## Can a graphene source beat the thermal subthreshold swing of a nanotube transistor?

**Question.** I am modelling an n-channel transistor with a carbon nanotube channel. Its electrons come from a p-type graphene source, whose Dirac point lies above the Fermi level. The gate moves a barrier in the nanotube, and electrons above the barrier reach the drain. One argument says that the Boltzmann tail fixes the swing at $kT\ln 10/q$ or worse. Another says that the falling mode count of the graphene gives a steeper turn-off. Which property of the source decides this, and can it be shown in two independent ways?

## Answer

The deciding property is how the number of injecting modes varies with energy above the barrier. If it does not decrease there, the swing cannot be below the thermal value. A decrease somewhere above the barrier is therefore necessary for a sub-thermal swing, but it is not sufficient.

### Conventions and result

Let $q>0$ be the elementary charge, $E$ the electron energy, $\mu$ the source Fermi level and

$$f(E)=\frac{1}{1+e^{(E-\mu)/kT}} .$$

$M(E)$ is the effective number of source modes per spin: the sum of the transmission probabilities from the graphene into the nanotube ahead of the barrier. The barrier top $E_b$ passes every electron with $E>E_b$ and stops every electron with $E<E_b$. Injection from the drain is set to zero. The Landauer current is then

$$I(E_b)=\frac{2q}{h}\int_{E_b}^{\infty}M(E)f(E)\,dE. \tag{1}$$

The gate acts through $dE_b=-q\,dV_G/m$, with body factor $m\ge 1$. The swing $S=dV_G/d\log_{10}I$ is therefore

$$S=\frac{m\ln 10}{q\,\left|d\ln I/dE_b\right|}. \tag{2}$$

The result to prove is

$$-\frac{d\ln I}{dE_b}=\frac{M(E_b)f(E_b)}{\int_{E_b}^{\infty}Mf\,dE}\;\le\;\frac{1}{kT}\quad\text{if } M \text{ is non-decreasing above } E_b. \tag{3}$$

With (2), this gives $S\ge m\,kT\ln 10/q$. At 300 K and $m=1$ the bound is 59.5 mV per decade.

### Derivation 1: move the cutoff and compare areas

Keep the source spectrum $Mf$ fixed and move the lower limit of the integral. Where $M$ is continuous at $E_b$, the fundamental theorem of calculus gives

$$\frac{dI}{dE_b}=-\frac{2q}{h}M(E_b)f(E_b).$$

Division by $-I$ gives the equality in (3). Raising the barrier removes the electrons at its top, and the logarithmic slope compares that loss with the whole remaining current.

For the bound, let $M(E)\ge M(E_b)$ for all $E>E_b$. Then

$$\int_{E_b}^{\infty}Mf\,dE\;\ge\; M(E_b)\int_{E_b}^{\infty}f\,dE .$$

With $y=e^{-(E_b-\mu)/kT}$, the two Fermi quantities are

$$\int_{E_b}^{\infty}f\,dE=kT\ln(1+y),\qquad f(E_b)=\frac{y}{1+y}.$$

If $M(E_b)=0$, the slope is zero and the bound holds. If $M(E_b)>0$, it cancels:

$$-\frac{d\ln I}{dE_b}\le\frac{1}{kT}\,\frac{y}{(1+y)\ln(1+y)} .$$

The last fraction is at most 1, because

$$\ln(1+y)=\int_0^y\frac{dt}{1+t}\ge\frac{y}{1+y}.$$

This proves (3). No Boltzmann approximation entered, so the bound also covers moderate inversion, where $E_b$ approaches $\mu$. For constant $M$ and $m=1$, the swing at $E_b=\mu$ is $2\ln 2$ times the thermal value, or 82.5 mV per decade at 300 K.

### Derivation 2: shift the spectrum and compare two currents

Now compare two barrier heights a finite distance $s>0$ apart. Measuring energy from each barrier top brings both integrals to the same limits:

$$I(E_b+s)=\frac{2q}{h}\int_{E_b}^{\infty}M(E+s)\,f(E+s)\,dE .$$

Two inequalities hold at each energy. A non-decreasing $M$ gives $M(E+s)\ge M(E)$. For the Fermi function, since $e^{s/kT}>1$,

$$1+e^{(E+s-\mu)/kT}\le e^{s/kT}\left(1+e^{(E-\mu)/kT}\right),$$

so $f(E+s)\ge e^{-s/kT}f(E)$. Multiplying the two and integrating gives

$$I(E_b+s)\ge e^{-s/kT}\,I(E_b). \tag{4}$$

Take logarithms, divide by $s$ and let $s\to0$. Where the derivative exists, $-d\ln I/dE_b\le 1/kT$, which is the bound in (3).

The slope itself also follows from the shift. Put $E=E_b+u$ in (1) and differentiate the integrand with respect to $E_b$ at fixed $u$. Since $f'=-f(1-f)/kT$,

$$-\frac{d\ln I}{dE_b}=\frac{1}{kT}\,\frac{\int_{E_b}^{\infty} Mf(1-f)\,dE}{\int_{E_b}^{\infty} Mf\,dE}-\frac{\int_{E_b}^{\infty} M'f\,dE}{\int_{E_b}^{\infty} Mf\,dE}. \tag{5}$$

The combined numerator is $-\int_{E_b}^{\infty}(Mf)'\,dE=M(E_b)f(E_b)$, because $Mf$ vanishes at infinity. This is the equality in (3).

Equation (5) also gives the condition for beating the bound at $m=1$:

$$-\int_{E_b}^{\infty}M'f\,dE\;>\;\frac{1}{kT}\int_{E_b}^{\infty}Mf^2\,dE. \tag{6}$$

The right side is positive, so $M'$ must be negative over some range above $E_b$. The decrease must also outweigh any later increase, each weighted by $f$.

### What each route assumes

**Both routes** assume:

- a source in equilibrium at fixed $T$ and $\mu$;
- a finite, positive current in (1), with no drain injection;
- a sharp barrier, with no tunnelling below its top and no reflection above it;
- a function $M(E)$ that does not change when the gate moves $E_b$.

**Derivation 1** needs $M$ to be continuous at $E_b$. Its bound needs $M(E)\ge M(E_b)$ above the barrier, which is weaker than monotonic growth: $M$ may dip, provided it stays at or above its value at the barrier top. The conclusion concerns the slope at one bias point.

**Derivation 2** needs $M$ to be non-decreasing throughout $E>E_b$ for (4), but needs no continuity there. In return it bounds a finite gate sweep. With constant $m=1$, reducing the current by three decades takes at least 179 mV at 300 K. Equations (5) and (6) further require $M$ to be absolutely continuous and $(Mf)'$ to be integrable.

### Applying it to the graphene source

Take a source-limited model in which the effective mode count follows the linear graphene spectrum at all energies above the barrier:

$$M(E)=a\,|E_D-E| .$$

Here $E_D$ is the Dirac point and $a$ is a positive constant. For p-type graphene $E_D>\mu$, so a barrier with $\mu<E_b<E_D$ faces a mode count that first falls to zero and then rises. For n-type graphene $E_D<\mu$, so $M$ rises everywhere above a barrier with $E_b>\mu$, and (3) forbids a sub-thermal swing.

The source-limited premise matters. If the nanotube instead limits $M(E)$ to a constant number of modes at all energies above $E_b$, then (3) applies, whatever the mode count inside the graphene.

Let $\delta=(E_D-E_b)/kT>0$ and replace $f$ by its Boltzmann form $e^{-(E-\mu)/kT}$. The integral in (3), divided by $a(kT)^2e^{-(E_b-\mu)/kT}$, becomes

$$\int_0^\infty|\delta-u|e^{-u}\,du=\delta-1+2e^{-\delta}.$$

The numerator in the same units is $\delta/kT$. At $m=1$ the swing is therefore

$$S=\frac{kT\ln 10}{q}\left[1-\frac{1-2e^{-\delta}}{\delta}\right]. \tag{7}$$

It is sub-thermal when $2e^{-\delta}<1$, that is, when

$$E_D-E_b>kT\ln 2 .$$

At 300 K this distance is 17.9 meV. Closer to the Dirac point, $M$ still falls at the barrier top, but the rising branch beyond $E_D$ carries too much of the current. This is why a falling $M(E_b)$ alone does not suffice.

The derivative of the bracket in (7) is $[1-2(1+\delta)e^{-\delta}]/\delta^2$. Its numerator increases with $\delta$ and changes sign once, so the minimum satisfies

$$2(1+\delta)e^{-\delta}=1,\qquad S_{\min}=\frac{kT\ln 10}{q}\,\frac{\delta}{1+\delta}.$$

The root is $\delta=$ 1.68, which gives 37.3 mV per decade at 300 K, with the barrier 43.4 meV below the Dirac point. For large $\delta$ the bracket tends to 1 and the advantage disappears.

The plot below shows the swing from (7) against the distance $E_D-E_b$ at 300 K and $m=1$. As the barrier top moves down from the Dirac point, the swing drops steeply through the thermal value at $kT\ln 2$, reaches its minimum, and then climbs slowly back towards the thermal value from below.

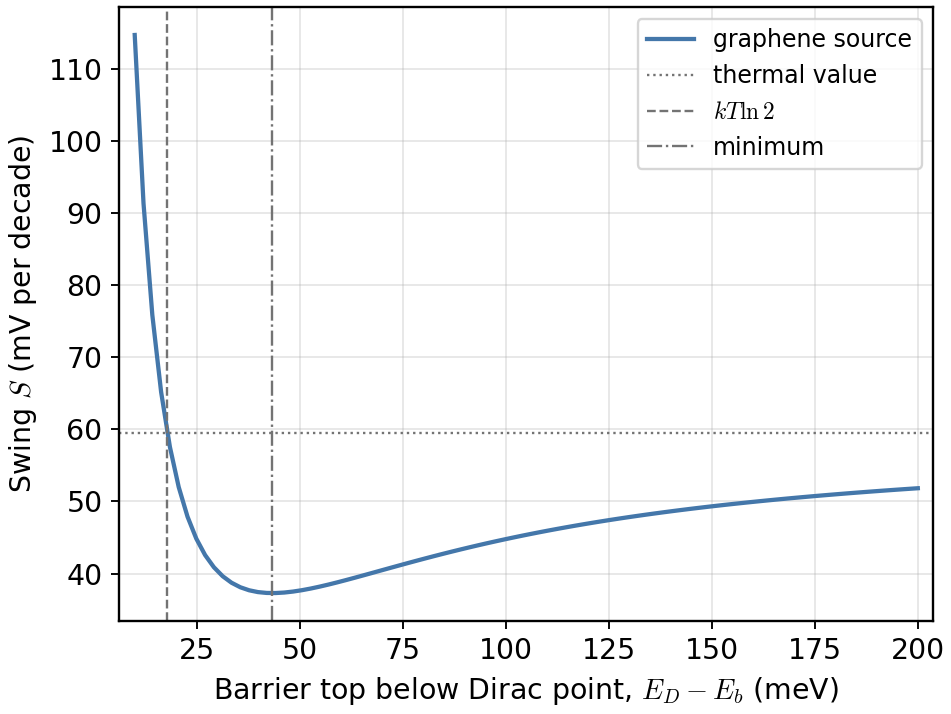

For an assumed Dirac point 0.30 eV above $\mu$, equation (7) gives this sweep:

| $E_b-\mu$ (eV) | $\delta$ | $S$ (mV per decade) |
|---|---|---|
| 0.15 | 5.80 | 49.3 |
| 0.20 | 3.87 | 44.8 |
| 0.25 | 1.93 | 37.6 |
| 0.29 | 0.387 | 115 |

The first three rows are below the thermal value and the last is above it. In the second row, the full Fermi function gives 44.8 mV per decade, a relative change of 2 × 10⁻⁴ from the Boltzmann result.

A gap gives a simpler filter. Let $M$ be constant from $E_b$ to a band edge $E_t$ and zero above it. In the Boltzmann form, (3) gives

$$S=\frac{kT\ln 10}{q}\left[1-e^{-(E_t-E_b)/kT}\right]$$

at $m=1$. This is below the thermal value for every finite $E_t>E_b$, because the gap removes the high-energy tail that a rising barrier would leave behind.